\section*{Reading $t_0$ and $q$ back from the delay classes of a coupled bus}

\subsection*{The readings and what I want from them}

I want two parameters of an inner wire in a 32-bit copper bus at minimum pitch: the delay $t_0$ that remains when both neighbours switch along with it, and the ratio $q=C_c/C_g$. Here $C_c$ is the capacitance of the wire to one neighbour, taken equal on the two sides, and $C_g$ is its total capacitance to conductors at fixed potential. No material constant of copper enters; the resistance of the wire is a reading of its own.

For each pattern I record the near-end voltage $u(t)$ and the far-end voltage $v(t)$ of the wire, both measured from their common starting level. With $\Delta V$ the full swing, I define the delay as an area,
\begin{equation}
t=\frac{1}{\Delta V}\int_{-\infty}^{\infty}\left[u(t')-v(t')\right]dt' .
\end{equation}
If $v$ were $u$ shifted by a time $\tau$, the integrand would be $\int_{t'-\tau}^{t'}\dot u(s)\,ds$. Exchanging the order of integration gives $\tau\,\Delta V$ for the area, hence $t=\tau$. This is the sense in which the area is a delay.

All switching wires receive simultaneous, identical, full-swing edges. A neighbour can go in the same direction (S), stay quiet (Q) or go in the opposite direction (O). Up to exchange of left and right there are six pairs. The readings below are made up for this exercise and rounded to whole picoseconds.

\begin{center}
\begin{tabular}{cc}
neighbours & delay (ps)\\ \hline
S, S & 52\\
S, Q & 149\\
Q, Q & 251\\
S, O & 248\\
Q, O & 347\\
O, O & 451
\end{tabular}
\end{center}

The other given data are these. Each printed delay has an independent error of standard deviation $\sigma=2$ ps, rounding included. The two recording channels share a skew $\delta$ that is the same in all six readings; it has been calibrated to zero with standard deviation $\sigma_\delta=1$ ps. The end-to-end resistance of the wire reads $R=5030\ \Omega$ with standard deviation $\sigma_R=50\ \Omega$. I treat all these errors as Gaussian and mutually independent.

\subsection*{Why the delays fall into five classes}

Let the wire have length $L$ and uniform resistance $r$ per length, with capacitances $c_g$ and $c_c$ per length. Its far end is open, its coupling reaches the nearest neighbours and no further, and inductance and leakage are left out of the model. All wires are settled before the edges and settled again afterwards.

At each moment the voltage drop along the wire is $u-v=\int_0^L r\,i(x,t)\,dx$. Integrating over time replaces the current by the charge that has passed the point $x$. That charge has nowhere to go but onto the capacitance beyond $x$.

Write the voltage change of neighbour $j$ as $s_j\Delta V$, with $s_j=1,0,-1$ for S, Q, O. The charge added to the wire per length is then
\begin{equation}
\lambda=c_g\Delta V+c_c\sum_{j}(\Delta V-s_j\Delta V)=c_g\Delta V\,(1+pq),\qquad p=\sum_j(1-s_j).
\end{equation}
Each neighbour contributes 0, 1 or 2 to $p$, so $p$ takes the five values 0, 1, 2, 3, 4. The charge that passes $x$ is $\lambda(L-x)$, and
\begin{equation}
t=\frac{1}{\Delta V}\int_0^L r\lambda\,(L-x)\,dx=\frac{rL\;c_gL}{2}\,(1+pq).
\end{equation}
With $R=rL$ and $C_g=c_gL$ this is
\begin{equation}
t=t_0\,(1+pq),\qquad t_0=kRC_g,\qquad k=\tfrac12 .
\end{equation}
The value of $k$ belongs to a resistance spread evenly along the wire. If instead a single resistor $R$ feeds a lumped capacitance, the whole charge passes the whole resistance and $k=1$.

In the order of the table, $p=0,1,2,2,3,4$. The pairs (Q, Q) and (S, O) fall into one class, although their neighbours do different things. The wires beyond the two neighbours do not appear in the charge balance of the inner wire, whatever they do.

\subsection*{Inverting the line}

Write $t=a+bp$ with $a=t_0$ and $b=t_0q$. The delays are linear in $a$ and $b$, and $q=b/a$. Since the errors have equal $\sigma$, I minimise the sum of squares $\sum_i(t_i-a-bp_i)^2$. The mean of the $p_i$ is 2, and $\sum_i(p_i-2)^2=10$. Setting the two derivatives to zero gives
\begin{equation}
b=\frac{1}{10}\sum_i(p_i-2)\,t_i=\frac{-2t_{SS}-t_{SQ}+t_{QO}+2t_{OO}}{10},\qquad a=\bar t-2b .
\end{equation}
The two readings with $p=2$ drop out of the slope and enter through the mean $\bar t$. I find
\begin{equation}
b=99.6\ \mathrm{ps},\qquad a=t_0=50.5\ \mathrm{ps},\qquad q=\frac ba=1.97.
\end{equation}

Before attaching errors I check that a straight line in $p$ describes the readings. The two readings in class $p=2$ differ by 3 ps. The standard deviation of such a difference is $\sqrt2\,\sigma=2.8$ ps, so the pair gives no ground to split the class at the level of two standard deviations.

For the whole line, the squared residuals divided by $\sigma^2$ add up to $\chi^2=4.43$. Six readings less two fitted parameters leave four degrees of freedom. The $\chi^2$ density is then $\tfrac14 x\,e^{-x/2}$, and the probability of a larger value is
\begin{equation}
P=\int_{\chi^2}^{\infty}\frac{x}{4}\,e^{-x/2}\,dx=\left(1+\frac{\chi^2}{2}\right)e^{-\chi^2/2}=0.35.
\end{equation}
I keep the model. The test is blind to the skew $\delta$, because a common shift is absorbed by $a$ and leaves every residual as it was.

\subsection*{How the errors carry through}

The slope has weights $(p_i-2)/10$. Their squares sum to $1/10$ and the weights themselves sum to zero. The second fact has two consequences: $b$ is uncorrelated with $\bar t$, and the skew cancels from $b$. It does not cancel from $a=\bar t-2b$. Therefore
\begin{equation}
S_{bb}=\frac{\sigma^2}{10},\qquad S_{ab}=-\frac{\sigma^2}{5},\qquad S_{aa}=\frac{\sigma^2}{6}+\frac{4\sigma^2}{10}+\sigma_\delta^2=\frac{17}{30}\sigma^2+\sigma_\delta^2 ,
\end{equation}
where $S$ denotes the covariance matrix of $a$ and $b$. The standard errors are $\sqrt{S_{aa}}=1.8$ ps for $t_0$ and $\sqrt{S_{bb}}=0.63$ ps for $b$.

For the ratio I differentiate $q=b/a$, which gives $dq=(db-q\,da)/a$. To first order in the errors,
\begin{equation}
\sigma_q^2=\frac{S_{bb}-2q\,S_{ab}+q^2S_{aa}}{a^2}.
\end{equation}
The covariance is negative, so the middle term adds to the variance: a reading error that tilts the line upwards also lowers its intercept, and both changes raise $q$. The numbers give
\begin{equation}
q=1.97\pm 0.08.
\end{equation}

The first-order step can be avoided. At the true $q$ the combination $b-qa$ has mean zero, is Gaussian, and has variance $S_{bb}-2qS_{ab}+q^2S_{aa}$. It lies within two of its standard deviations with probability $\mathrm{erf}(\sqrt2)$, or 95.4\%. The values of $q$ that pass this criterion obey
\begin{equation}
(b-qa)^2\le 4\left(S_{bb}-2q\,S_{ab}+q^2S_{aa}\right).
\end{equation}
With $A=a^2-4S_{aa}$, $B=ab-4S_{ab}$ and $C=b^2-4S_{bb}$ this reads $Aq^2-2Bq+C\le0$. Here $A>0$, so the solutions form the interval between
\begin{equation}
q_\pm=\frac{B\pm\sqrt{B^2-AC}}{A},\qquad q_-=1.82,\quad q_+=2.15.
\end{equation}
The upper arm, 0.172, is longer than the lower arm, 0.149. The asymmetry comes from the division by $a$: lowering the intercept by some amount raises $q$ by more than an equal increase of the intercept lowers it.

\subsection*{Capacitances and the slowest class}

The ratio $q$ needed neither $R$ nor $k$, since both cancel in $b/a$. The separate capacitances need both. From $a=RC_g/2$ and $b=RC_c/2$,
\begin{equation}
C_g=\frac{2a}{R}=20.1\ \mathrm{fF},\qquad C_c=\frac{2b}{R}=39.6\ \mathrm{fF}.
\end{equation}
The resistance error is independent of the delay errors, so the squared relative errors add:
\begin{equation}
\left(\frac{\sigma_{C_g}}{C_g}\right)^2=\frac{S_{aa}}{a^2}+\frac{\sigma_R^2}{R^2},\qquad
\left(\frac{\sigma_{C_c}}{C_c}\right)^2=\frac{S_{bb}}{b^2}+\frac{\sigma_R^2}{R^2}.
\end{equation}
This amounts to 0.75 fF for $C_g$ and 0.47 fF for $C_c$. In relative terms the coupling capacitance is the better known of the two, 1.2\% against 3.7\%. It rests on the slope, which the skew cannot reach. The errors of $C_g$ and $C_c$ share $R$ and are correlated through $S_{ab}$ as well, so I do not compute $\sigma_q$ from these two percentages as if they were independent.

The fitted delay of the slowest class is $a+4b=448.9$ ps. Its variance is $S_{aa}+8S_{ab}+16S_{bb}$. The last two terms are $-\tfrac85\sigma^2$ and $+\tfrac85\sigma^2$, and they cancel. The slowest delay therefore has the same absolute error as the fastest, 1.8 ps. The ratio of the two fitted delays is $1+4q=8.89$.

\subsection*{Why I took areas and not half-swing times}

The factor $k$ is common to all classes because the delay is an area. I can test whether a half-swing time would serve as well on a small circuit that I can solve: three wires, each a single node fed through a resistor $R$ by a voltage step, with neighbours coupled by $C_c$. In units of $C_g$ the capacitance matrix is
\begin{equation}
M=\begin{pmatrix}1+q&-q&0\\-q&1+2q&-q\\0&-q&1+q\end{pmatrix}.
\end{equation}
The vectors $(1,1,1)$, $(1,0,-1)$ and $(1,-2,1)$ are eigenvectors with eigenvalues $1$, $1+q$ and $1+3q$. The second has no amplitude on the middle wire. With $\theta=RC_g$ and $\Sigma=s_1+s_3$, the part of the swing that the middle wire still lacks at time $t'$ after the step is
\begin{equation}
d(t')=\frac{1+\Sigma}{3}\,e^{-t'/\theta}+\frac{2-\Sigma}{3}\,e^{-t'/[(1+3q)\theta]} .
\end{equation}
Its area is $\theta\,[1+q(2-\Sigma)]=\theta(1+pq)$, which is the class formula with $k=1$.

The shape of the curve, however, changes with the class. For two opposite neighbours, $\Sigma=-2$ and $\dot d(0)=(q-1)/[(1+3q)\theta]$. For $q>1$ this is positive: the middle wire first moves the wrong way, pulled by its neighbours, and the area counts that excursion as delay.

The half-swing time solves $d=\tfrac12$. With both neighbours switching along it is $\theta\ln2$. At the fitted $q$ the opposite-neighbour case takes 9.79 times as long, whereas the areas stand in the ratio 8.89. Putting the half-swing ratio into $1+4q$ would return $q=2.20$ for this circuit. That is off by more than two of the standard errors $\sigma_q$ found above, and repeating the readings would not remove it.

Time $t'$ after the step, in units of $\theta$, is varied in the plot of the missing swing $d(t')$ of the middle wire, with $q$ held at the fitted value 1.97. With both neighbours switching along, the curve is a single exponential that reaches one half at $t'=0.693\,\theta$. With both opposite, it first rises above 1 and reaches one half only at $t'=6.78\,\theta$, so the two curves differ in shape and not just in time scale.

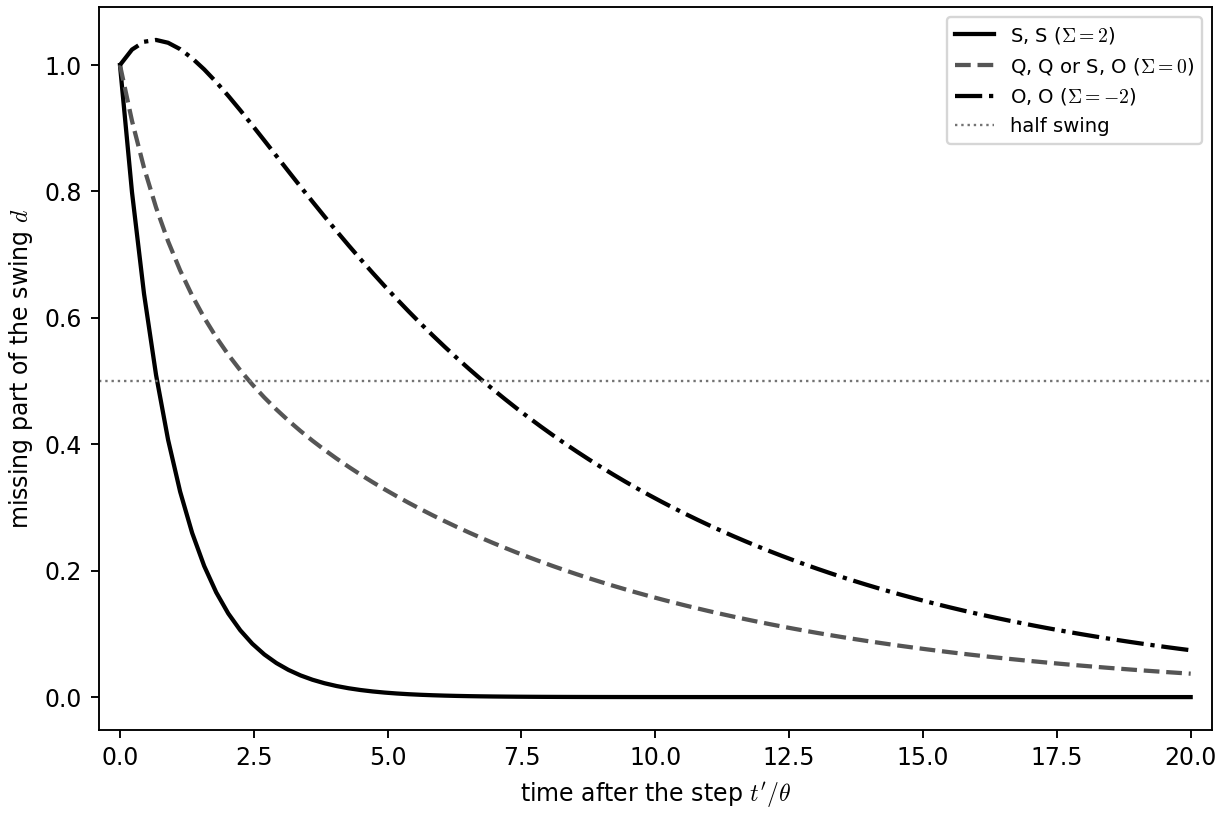

\subsection*{Which reading to repeat}

The influence of reading $i$ on the ratio follows from the estimators:
\begin{equation}
\frac{\partial q}{\partial t_i}=\frac1a\left[\frac{p_i-2}{10}-q\left(\frac16-\frac{p_i-2}{5}\right)\right].
\end{equation}
For (S, S) this equals $-(1/5+17q/30)/a$. Its square makes up 56\% of the part of $\sigma_q^2$ that comes from the independent reading errors. More than half of that part hangs on the fastest class.

So I ask how six readings are best split between the classes $p=0$ and $p=4$, with $n_0$ and $n_4$ readings. Then $q=(t_4/t_0-1)/4$, where $t_4$ and $t_0$ are now the class means, and the independent errors contribute
\begin{equation}
\sigma_{q,\mathrm{ind}}^2=\frac{\sigma^2}{16\,t_0^2}\left[\frac1{n_4}+\frac{(1+4q)^2}{n_0}\right].
\end{equation}
At fixed $n_0+n_4$, and with the numbers treated as continuous, the minimum lies at $n_0/n_4=1+4q$. For six readings this means $n_0=5.39$. The bracket is convex in $n_0$ and both classes need at least one reading, so the best whole-number split is five and one.

At the fitted parameters this split gives $\sigma_{q,\mathrm{ind}}=0.041$, compared with 0.070 for the six patterns of the table. The skew contributes $q\sigma_\delta/a=0.039$ in either plan, because repetition leaves it untouched. Added in quadrature, the totals are 0.056 and 0.080. The price of the five-to-one plan is that two class means fix two parameters and leave no intermediate class to test the straight line.

\subsection*{Opening the envelope}

I made the readings from $t_0=50$ ps and $q=2$ with zero skew, and then added errors by hand. The inferred $t_0=50.5\pm1.8$ ps and $q=1.97\pm0.08$ both lie within one standard error of these values.